# Transparent boundary condition for the one-dimensional Schrödinger equation

## Problem

A particle escapes from the region $0<x<L$ into a flat lead that fills $x>L$.

(a) Derive a condition at $x=L$ that replaces the lead.

(b) Show that the problem on $0<x<L$ closed by this condition has the same solution as the problem on the half-line.

(c) Derive the corresponding condition for the Crank–Nicolson scheme.

(d) Find its memory kernel in closed form, and the decay of the kernel at long lags.

(e) Prove that the closed scheme is solvable, stable and free of reflection.

(f) Apply the result to a model of escape from a Si quantum dot.

## Premises and conventions

**Premise 1.** A particle of constant mass $m$ moves on $x>0$, with a hard wall $\psi(0,t)=0$, and obeys

$$i\hbar\,\partial_t\psi=-\frac{\hbar^2}{2m}\,\partial_x^2\psi+V(x)\,\psi . \tag{1}$$

The potential is real and independent of time, and it may contain delta-function barriers in $0<x\le L$. The Hamiltonian is self-adjoint, so the norm of $\psi$ is conserved; it is set to 1.

**Premise 2.** The lead is flat and initially empty: $V(x)=0$ for $x>L$, and $\psi(x,0)=0$ for $x\ge L$.

**Premise 3.** Write $f(t)=\psi(L,t)$ for the boundary value and $d(t)=\partial_x\psi(L^+,t)$ for the derivative taken from the lead side. The function $f$ is absolutely continuous. For every $\sigma>0$ the products of $e^{-\sigma t}$ with $f$, $f'$ and $d$ are integrable over $t>0$, and those with $f$ and $d$ are also square integrable.

The Laplace transform is

$$\hat\psi(x,s)=\int_0^\infty e^{-st}\,\psi(x,t)\,dt,\qquad \operatorname{Re}s>0 .$$

Square roots are principal values, with the cut on the negative real axis. A stationary state has the time factor $e^{-i\omega t}$, so $e^{ikx}$ with $k>0$ travels into the lead.

## (a) The continuous boundary condition

**Step 1. Transform the equation in the lead.** Integration by parts turns $\partial_t\psi$ into $s\hat\psi-\psi(x,0)$. For $x>L$ both the initial value and the potential vanish by Premise 2, so (1) becomes a homogeneous ordinary differential equation:

$$\partial_x^2\hat\psi=-\frac{2ims}{\hbar}\,\hat\psi=\kappa^2\hat\psi,\qquad \kappa(s)=\sqrt{\frac{2m}{\hbar}}\;e^{-i\pi/4}\sqrt{s}. \tag{2}$$

**Step 2. Select the admissible solution.** For $\operatorname{Re}s>0$ the argument of $\sqrt s$ lies between $-\pi/4$ and $\pi/4$. The argument of $\kappa$ therefore lies between $-\pi/2$ and $0$, which means

$$\operatorname{Re}\kappa>0,\qquad \operatorname{Im}\kappa<0 . \tag{3}$$

The general solution of (2) is a combination of $e^{-\kappa(x-L)}$ and $e^{+\kappa(x-L)}$. Since $\psi$ has norm 1 at every time, the triangle inequality bounds the norm of $\hat\psi$ by $\int_0^\infty e^{-t\operatorname{Re}s}\,dt=1/\operatorname{Re}s$. Thus $\hat\psi$ is square integrable in $x$, and by (3) the second exponential is excluded. Continuity of the wave function at $L$ fixes the amplitude of the first:

$$\hat\psi(x,s)=\hat f(s)\,e^{-\kappa(x-L)},\qquad x\ge L .$$

Differentiating at $x=L^+$ gives a relation between the two boundary quantities:

$$\hat d(s)=-\kappa(s)\,\hat f(s)=-\sqrt{\frac{2m}{\hbar}}\;e^{-i\pi/4}\sqrt s\,\hat f(s). \tag{4}$$

**Step 3. Invert the transform.** Split $\sqrt s=s\cdot s^{-1/2}$. The substitution $u=st$, made for real $s$ and extended by analytic continuation, gives

$$\int_0^\infty e^{-st}\,t^{-1/2}\,dt=\frac{\Gamma(1/2)}{\sqrt s}=\sqrt{\frac{\pi}{s}} .$$

Define

$$F(t)=\int_0^t\frac{f(t')}{\sqrt{t-t'}}\,dt' .$$

By the convolution theorem, $\hat F=\sqrt{\pi/s}\,\hat f$. The bound $|F(t)|\le 2\sqrt t\,\max_{t'\le t}|f(t')|$ shows that $F(0)=0$. The transform of $F'$ is consequently $s\hat F=\sqrt{\pi s}\,\hat f$, with no initial term. Comparison with (4) and uniqueness of the Laplace transform yield

$$\boxed{\;\partial_x\psi(L^+,t)=-\sqrt{\frac{2m}{\hbar}}\;\frac{e^{-i\pi/4}}{\sqrt\pi}\;\frac{d}{dt}\int_0^t\frac{\psi(L,t')}{\sqrt{t-t'}}\,dt'\;} \tag{5}$$

This is the transparent boundary condition. It involves the wave function at the single point $L$, but at all earlier times.

**Step 4. Check the phase.** Apply the right side of (5) to the signal $f=e^{-i\omega t}$ with $\omega>0$. With $u=t-t'$,

$$F(t)=e^{-i\omega t}\int_0^t\frac{e^{i\omega u}}{\sqrt u}\,du,\qquad F'(t)=\frac1{\sqrt t}-i\omega F(t).$$

As $t\to\infty$ the integral tends to the Fresnel value $\sqrt{\pi/\omega}\,e^{i\pi/4}$. Hence

$$\frac{d(t)}{f(t)}\;\longrightarrow\;-\sqrt{\frac{2m}{\hbar}}\,\frac{e^{-i\pi/4}}{\sqrt\pi}\,(-i\omega)\sqrt{\frac\pi\omega}\,e^{i\pi/4}=ik,\qquad k=\sqrt{\frac{2m\omega}{\hbar}} .$$

This is the logarithmic derivative of the outgoing wave $e^{ikx}$, for every positive frequency.

## (b) Equivalence with the problem on the half-line

Part (a) shows that the half-line solution, restricted to $0<x\le L$, satisfies (1) and (5). It remains to show that this closed problem has no second solution obeying Premise 3.

**Step 5. Balance of probability.** For any solution of the closed problem let $N(t)=\int_0^L|\psi|^2dx$. Multiply (1) by $\psi^*$, subtract the complex conjugate and integrate over the interval. The real potential cancels, and the current vanishes at the hard wall, so

$$\frac{dN}{dt}=-\Phi(t),\qquad \Phi=\frac{\hbar}{m}\operatorname{Im}\,(f^*d). \tag{6}$$

A real delta barrier changes $\partial_x\psi$ by a real multiple of $\psi$ and leaves the current continuous, so (6) covers that case too.

**Step 6. Sign of the weighted flux.** Condition (5) is equivalent to (4). Parseval's theorem on the line $s=\sigma+i\omega$ then gives

$$\int_0^\infty e^{-2\sigma t}\,\Phi\,dt=\frac{\hbar}{2\pi m}\int_{-\infty}^{\infty}\bigl[-\operatorname{Im}\kappa(\sigma+i\omega)\bigr]\,\bigl|\hat f(\sigma+i\omega)\bigr|^2d\omega\;\ge 0,$$

where the inequality follows from (3). Multiply (6) by $e^{-2\sigma t}$ and integrate by parts:

$$2\sigma\int_0^\infty e^{-2\sigma t}N(t)\,dt=N(0)-\int_0^\infty e^{-2\sigma t}\,\Phi\,dt\;\le N(0). \tag{7}$$

**Step 7. Uniqueness.** The closed problem is linear, so the difference of two solutions with the same initial state is a solution with $N(0)=0$. For this difference (7) forces the continuous, non-negative function $N(t)$ to vanish. The closed problem therefore has one solution, and it coincides with the half-line solution on $0<x\le L$. In this sense (5) is exact.

## (c) The discrete boundary condition

**Step 8. The scheme on the infinite lattice.** Let $\psi_j^n$ be the amplitude at $x=j\Delta x$ and $t=n\Delta t$, with $\psi_0^n=0$, $L=J\Delta x$ and $\sum_j|\psi_j^0|^2=1$. Define

$$\varepsilon=\frac{\hbar^2}{2m\,\Delta x^2},\qquad v_j=\frac{V_j}{\varepsilon},\qquad r=\frac{\hbar}{\varepsilon\,\Delta t}=\frac{2m\,\Delta x^2}{\hbar\,\Delta t},$$

where $V_j$ is the real potential on site $j$. The three-point Hamiltonian is $\varepsilon\mathcal H$, with

$$(\mathcal H\psi)_j=(2+v_j)\,\psi_j-\psi_{j+1}-\psi_{j-1}.$$

The Crank–Nicolson scheme sets $i\hbar(\psi^{n+1}-\psi^n)/\Delta t$ equal to $\varepsilon\mathcal H(\psi^{n+1}+\psi^n)/2$, that is,

$$2ir\,(\psi^{n+1}-\psi^n)=\mathcal H\,(\psi^{n+1}+\psi^n). \tag{8}$$

**Premise 4.** On the lattice, $v_j=0$ for $j>J$ and $\psi_j^0=0$ for $j\ge J$.

The operator $\mathcal H$ is bounded and self-adjoint. One step of (8) applies $(2ir-\mathcal H)^{-1}(2ir+\mathcal H)$, which is unitary because $|2ir+\xi|=|2ir-\xi|$ for every real $\xi$. The norm of $\psi^n$ therefore stays equal to 1.

**Step 9. Z transform.** With $w=1/z$ define

$$\Psi_j(w)=\sum_{n=0}^\infty\psi_j^n\,w^n,\qquad |w|<1 .$$

By unitarity the series converges, and the norm of the sequence $\Psi_j$ is at most $1/(1-|w|)$. Multiply (8) by $w^{n+1}$ and sum over $n\ge0$. An equation with $j>J$ involves sites $j-1\ge J$ and higher, where the initial values vanish. On these sites $\psi^{n+1}$ transforms to $\Psi$ and $\psi^n$ to $w\Psi$, so

$$2ir(1-w)\,\Psi_j=(1+w)\,(2\Psi_j-\Psi_{j+1}-\Psi_{j-1}),\qquad j>J .$$

This recurrence has constant coefficients. The trial solution $\Psi_j\propto\nu^j$ gives

$$\nu+\frac1\nu=2-2ir\,\frac{1-w}{1+w}. \tag{9}$$

**Step 10. Select the admissible root.** Inside the unit disc

$$\operatorname{Re}\frac{1-w}{1+w}=\frac{1-|w|^2}{|1+w|^2}>0,$$

so the right side of (9) has a negative imaginary part. A root with $|\nu|=1$ would make the left side real and is thus impossible. The two roots have product 1, so one lies inside the unit circle and the other outside. Square summability of $\Psi_j$ excludes the outer root. From here on $\nu(w)$ denotes the inner one, and

$$\Psi_{J+1}(w)=\nu(w)\,\Psi_J(w). \tag{10}$$

Since $\operatorname{Im}(\nu+1/\nu)=(1-|\nu|^{-2})\operatorname{Im}\nu$ is negative and $|\nu|<1$, it also follows that $\operatorname{Im}\nu>0$.

**Step 11. Return to time steps.** Row $J$ of (8) contains the lead through the sum $\psi_{J+1}^{n+1}+\psi_{J+1}^n$. This sum is the coefficient of $w^{n+1}$ in $(1+w)\Psi_{J+1}$. Define the kernel $K_n$ by

$$K(w)=(1+w)\,\nu(w)=\sum_{n=0}^\infty K_n\,w^n .$$

Multiply (10) by $1+w$ and compare coefficients, using $\psi_J^0=0$:

$$\boxed{\;\psi_{J+1}^{n+1}+\psi_{J+1}^{n}=\sum_{l=0}^{n}K_l\,\psi_J^{\,n+1-l}\;} \tag{11}$$

**Step 12. Continuum limit.** Put $w=e^{-s\Delta t}$ and $\nu=e^{-\chi\Delta x}$, with $\operatorname{Re}\chi>0$ and $|\operatorname{Im}\chi|\Delta x<\pi$. Equation (9) becomes

$$\frac{2\,[\cosh(\chi\Delta x)-1]}{\Delta x^2}=-\frac{4im}{\hbar\,\Delta t}\tanh\frac{s\Delta t}{2}.$$

At fixed $s$, as both steps tend to zero, $\chi^2\to-2ims/\hbar$ and hence $\chi\to\kappa$. The difference quotient $(\Psi_{J+1}-\Psi_J)/\Delta x$ divided by $\Psi_J$ then tends to $-\kappa$, which is relation (4).

## (d) The kernel

**Step 13. Solve the quadratic.** Multiplying (9) by $(1+w)K$ gives

$$K^2-2BK+(1+w)^2=0,\qquad B=(1+w)-ir(1-w).$$

The discriminant is a difference of squares and factorises:

$$B^2-(1+w)^2=-ir(1-w)\bigl[(2-ir)+(2+ir)w\bigr]=-A^2\,(1-w)\,(1-e^{-2i\theta}w).$$

Here

$$\theta=\arctan\frac2r,\qquad e^{-2i\theta}=\frac{r-2i}{r+2i},\qquad A=\sqrt{r(r+2i)}=\sqrt{\frac{2r}{\sin\theta}}\;e^{i\theta/2},$$

with $0<\theta<\pi/2$. The two solutions are $B\pm iAS$, where $S=\sqrt{1-w}\,\sqrt{1-e^{-2i\theta}w}$ is analytic in the unit disc and equals 1 at $w=0$.

The sign is fixed at $w=0$, where $K=\nu$ and $B=1-ir$. Since $A$ lies in the first quadrant,

$$|B+iA|^2-|B-iA|^2=-4\,(r\operatorname{Re}A+\operatorname{Im}A)<0,$$

so the upper sign gives the inner root. By Step 10 neither root crosses the unit circle while $|w|<1$, and by continuity the same sign holds throughout the disc:

$$K(w)=(1+w)-ir(1-w)+iA\,S. \tag{12}$$

**Step 14. Expand the square root.** With $u=e^{-i\theta}w$ and $\mu=\cos\theta$, one has $S^2=1-2\mu u+u^2$. The generating function of the Legendre polynomials is $1/S=\sum_nP_n(\mu)u^n$. Write $S=\sum_nc_nu^n$. The identity $dS/du=(u-\mu)/S$ gives $c_0=1$, $c_1=-\mu$ and

$$n\,c_n=P_{n-2}-\mu P_{n-1},\qquad n\ge2 .$$

Bonnet's recurrence, $(2n-1)\mu P_{n-1}=nP_n+(n-1)P_{n-2}$, eliminates the middle polynomial:

$$c_n=\frac{P_{n-2}(\mu)-P_n(\mu)}{2n-1}.$$

Inserting this series in (12) gives the kernel:

$$K_0=1-ir+iA,\qquad K_1=1+ir-iA\,e^{-i\theta}\cos\theta,$$

$$K_n=iA\,e^{-in\theta}\,\frac{P_{n-2}(\cos\theta)-P_n(\cos\theta)}{2n-1},\qquad n\ge2 . \tag{13}$$

It depends on the mass and the two step sizes through the single number $r$.

**Step 15. Long lags.** For fixed $0<\theta<\pi$, Laplace's asymptotic formula states

$$P_n(\cos\theta)=\sqrt{\frac{2}{\pi n\sin\theta}}\,\cos\!\Bigl[\bigl(n+\tfrac12\bigr)\theta-\frac\pi4\Bigr]+O(n^{-3/2}).$$

Replacing $n$ by $n-2$ in the prefactor changes it by $O(n^{-3/2})$. The difference of the two cosines is $2\sin\theta\,\sin[(n-\tfrac12)\theta-\pi/4]$. Dividing by $2n-1$,

$$c_n=\sqrt{\frac{2\sin\theta}{\pi}}\;n^{-3/2}\sin\!\Bigl[\bigl(n-\tfrac12\bigr)\theta-\frac\pi4\Bigr]+O(n^{-5/2}).$$

Multiply by $iAe^{-in\theta}$, use the polar form of $A$, and write the sine as two exponentials:

$$\boxed{\;K_n=\sqrt{\frac r\pi}\;n^{-3/2}\Bigl[e^{-i\pi/4}-e^{i\pi/4}\,e^{-i(2n-1)\theta}\Bigr]+O(n^{-5/2})\;} \tag{14}$$

The bracket is bounded and does not tend to zero. The kernel therefore decays as $n^{-3/2}$, with the envelope $2\sqrt{r/\pi}\,n^{-3/2}$, and is absolutely summable.

The first term of (14) reproduces the memory of (5). For a time slice of width $\Delta t$ at lag $t-t'=n\Delta t>0$, the derivative in (5) acts on $(t-t')^{-1/2}$ and gives the slice the weight

$$\frac12\sqrt{\frac{2m}{\pi\hbar}}\;e^{-i\pi/4}\,\frac{\Delta t}{(n\Delta t)^{3/2}} .$$

Multiplication by $2\Delta x$, for one lattice spacing and the two time levels in (11), turns this into $\sqrt{r/\pi}\,e^{-i\pi/4}n^{-3/2}$. The second term of (14) changes by the factor $e^{-2i\theta}$ in each step. By (8) this is the factor acquired by a state at the upper edge of the lattice band, where $\mathcal H$ has the value 4.

At long lags the largest values of $|K_n|$ follow the envelope $2\sqrt{r/\pi}\,n^{-3/2}$, a straight line on logarithmic axes. The points show the exact kernel (13) for $r$ = 0.3455, the value used in part (f), and the lower line is the magnitude of the first term of (14), the memory of the continuous condition. The points fall on both sides of this line because the band-edge term has the same magnitude and a rotating phase, so it can double the first term or nearly cancel it.

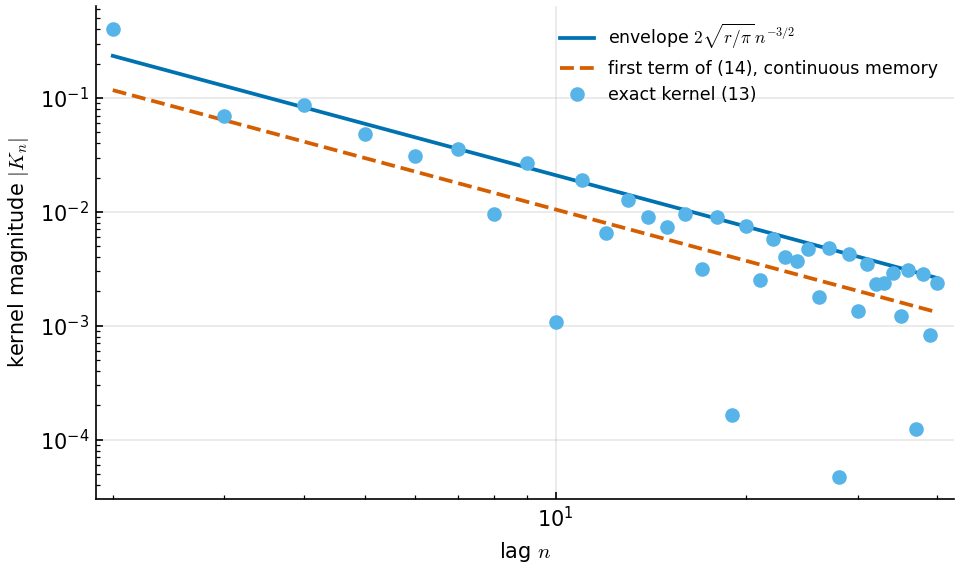

## (e) The closed scheme

**Step 16. Eliminate the lead.** Let $\phi^n$ be the vector of the amplitudes on sites $1$ to $J$, let $\mathcal H_J$ be the corresponding $J\times J$ block of $\mathcal H$, and let $e_J$ be the unit vector of site $J$. Substituting (11) in row $J$ of (8) gives

$$\bigl(2ir-\mathcal H_J+K_0\,e_Je_J^{T}\bigr)\,\phi^{n+1}=(2ir+\mathcal H_J)\,\phi^n-e_J\sum_{l=1}^{n}K_l\,\phi_J^{\,n+1-l}. \tag{15}$$

The matrix on the left, called $M$, is tridiagonal and is the same at every step.

**Step 17. Solvability and stability.** From the definition of $A$,

$$(\operatorname{Re}A)^2=\tfrac12\bigl(r\sqrt{r^2+4}+r^2\bigr)>r^2,$$

so $\operatorname{Im}K_0=\operatorname{Re}A-r>0$. Since $\mathcal H_J$ is real and symmetric, every nonzero vector $y$ satisfies

$$\operatorname{Im}\,(y^\dagger My)=2r\,\|y\|^2+|y_J|^2\operatorname{Im}K_0>0 .$$

Thus $M$ is invertible, and (15) determines each $\phi^{n+1}$ uniquely from its predecessors. The solution on the infinite lattice satisfies (15) by construction. Induction on $n$ then gives $\phi_j^n=\psi_j^n$ for all $j\le J$ and all $n$. In particular, the interior probability obeys

$$N_n=\sum_{j=1}^J|\phi_j^n|^2\le1$$

for every choice of $\Delta x$ and $\Delta t$, so the closed scheme is unconditionally stable.

**Step 18. Reflection amplitude.** In the lead, (8) has the solutions $e^{\pm iqj}z^n$, with $0<q<\pi$ and

$$z(q)=\frac{r-i(1-\cos q)}{r+i(1-\cos q)}=e^{-i\Omega},\qquad \Omega=2\arctan\frac{1-\cos q}{r}. \tag{16}$$

The phase $\Omega$ increases with $q$, so $e^{iqj}$ has a positive group velocity and is the outgoing wave. At $w=1/z(q)$ the right side of (9) equals $2\cos q$, and the roots are $e^{\pm iq}$. Because $\operatorname{Im}\nu>0$ inside the disc, the limit of $\nu$ at this point is $e^{iq}$.

Impose (10) on the superposition $e^{iq(j-J)}+\rho\,e^{-iq(j-J)}$. This gives $e^{iq}+\rho e^{-iq}=\nu(1+\rho)$, and therefore

$$\rho=\frac{e^{iq}-\nu}{\nu-e^{-iq}}=0,\qquad 0<q<\pi .$$

The boundary reflects no wave of the lattice band. A hard wall on site $J+1$ corresponds to $\nu=0$ and gives $|\rho|=1$.

**Range of validity.** Equation (5) holds under Premises 1 to 3. Equations (11), (13) and (15) hold for scheme (8) with constant steps under Premise 4, and (14) is the limit of large $n$ at fixed $r$. The solution that (15) reproduces is that of the infinite lattice with the same $\Delta x$ and $\Delta t$.

## (f) Illustration: escape from a model Si quantum dot

**Model.** The dot is represented by one parabolic band in one dimension, with an assumed effective mass $m$ of 0.2 electron masses in both dot and lead. It extends from the hard wall to an assumed length $L$ of 10 nm, and its floor is level with the lead. A thin barrier $V=\lambda\,\delta(x-L)$, with an assumed strength $\lambda$ of 0.200 eV nm, separates the two. All results below belong to this model.

The steps are $\Delta x$ = 1 nm and $\Delta t$ = 10 fs, so that $J=10$. The barrier occupies site $J$, with $v_J=v=\lambda/(\varepsilon\Delta x)$. The initial state is the ground state of the closed dot, $\psi_j^0=\sqrt{2/J}\,\sin(\pi j/J)$ for $j\le J$ and zero beyond, which satisfies Premise 4.

**Kernel.** These inputs give $\varepsilon$ = 190 meV, $v$ = 1.05, $r$ = 0.3455 and $\theta$ = 1.400 rad. The table lists the kernel (13) and, for two long lags, the leading term of (14).

| $n$ | $\operatorname{Re}K_n$ | $\operatorname{Im}K_n$ | Real part of (14) | Imaginary part of (14) |
|---|---|---|---|---|
| 0 | 0.46061 | 0.29505 | – | – |
| 1 | 0.90817 | 0.23647 | – | – |
| 2 | 0.35105 | -0.20511 | – | – |
| 20 | 0.00628 | -0.00422 | 0.00604 | -0.00405 |
| 40 | 0.00227 | -0.00073 | 0.00222 | -0.00071 |

**Lifetime from the continuous condition.** Define a resonance as a solution with time factor $e^{-iEt/\hbar}$ that obeys (4), continued analytically to $s=-iE/\hbar$. With $E=\hbar^2k^2/2m$ and $\operatorname{Re}k>0$, the continuation gives $\kappa=-ik$. Inside the dot the solution is $\sin kx$, and across the barrier its derivative jumps by $(2m\lambda/\hbar^2)\sin kL$. With $p=kL$ and $g=2m\lambda L/\hbar^2$, the boundary condition reads

$$p\cos p+(g-ip)\sin p=0,\qquad\text{or}\qquad e^{2ip}=1-\frac{2ip}{g}.$$

The lowest resonance is the root of $p=\pi+\frac{1}{2i}\ln(1-2ip/g)$, with the principal logarithm. For $g$ = 10.5 the root has $\operatorname{Re}p$ = 2.888 and $\operatorname{Im}p$ = −0.0616. The resonance energy is $\operatorname{Re}E$ = 15.9 meV and the width is $-2\operatorname{Im}E$ = 1.35 meV. The probability in this state decays with the lifetime $\tau_c=-\hbar/(2\operatorname{Im}E)$ = 486 fs.

**Lifetime from the discrete condition.** Take $\psi_j^n=z^n\sin qj$ for $j\le J$, with $z$ from (16) and complex $q$. The continued relation (10) is $\psi_{J+1}^n=e^{iq}\psi_J^n$. Row $J$ of (8) then requires $\sin(J+1)q+(v-e^{iq})\sin Jq=0$, which is equivalent to

$$e^{2iJq}=1-\frac{2i\sin q}{v}.$$

The root on the same branch, $Jq=\pi+\frac{1}{2i}\ln[1-(2i/v)\sin q]$, has $\operatorname{Re}(Jq)$ = 2.891 and $\operatorname{Im}(Jq)$ = −0.0603. Each step multiplies the probability by $|z|^2$, so the lifetime is $\tau_d=-\Delta t/(2\ln|z|)$ = 509 fs. It exceeds $\tau_c$ by 4.9 percent. By Step 17 the boundary adds no error to the lattice solution, so this difference comes from the finite steps $\Delta x$ and $\Delta t$.

**Propagation.** Forty steps of (15) on the ten interior sites give the probability $N_n$ that remains in the dot, barrier site included.

| $n$ | $t$ (fs) | $N_n$ | $e^{-t/\tau_d}$ |
|---|---|---|---|
| 0 | 0 | 1 | 1 |
| 10 | 100 | 0.8323 | 0.8218 |
| 20 | 200 | 0.6823 | 0.6753 |
| 30 | 300 | 0.5615 | 0.5550 |
| 40 | 400 | 0.4616 | 0.4561 |

As a check that does not use the kernel, scheme (8) on a lattice of 40 sites ending in a hard wall gives $N_{10}$ = 0.8323. At that step its amplitudes on the first ten sites differ from those of (15) by a vector of norm 2.7 × 10⁻⁸.

With a hard wall on site $J+1$ in place of (11), the step on the ten sites would be unitary and $N_n$ would stay equal to 1. With the transparent condition the probability in the model dot falls to 0.462 after 400 fs. The decay time read from the second half of the run is $20\,\Delta t/\ln(N_{20}/N_{40})$ = 512 fs, compared with the resonance lifetime $\tau_d$ = 509 fs.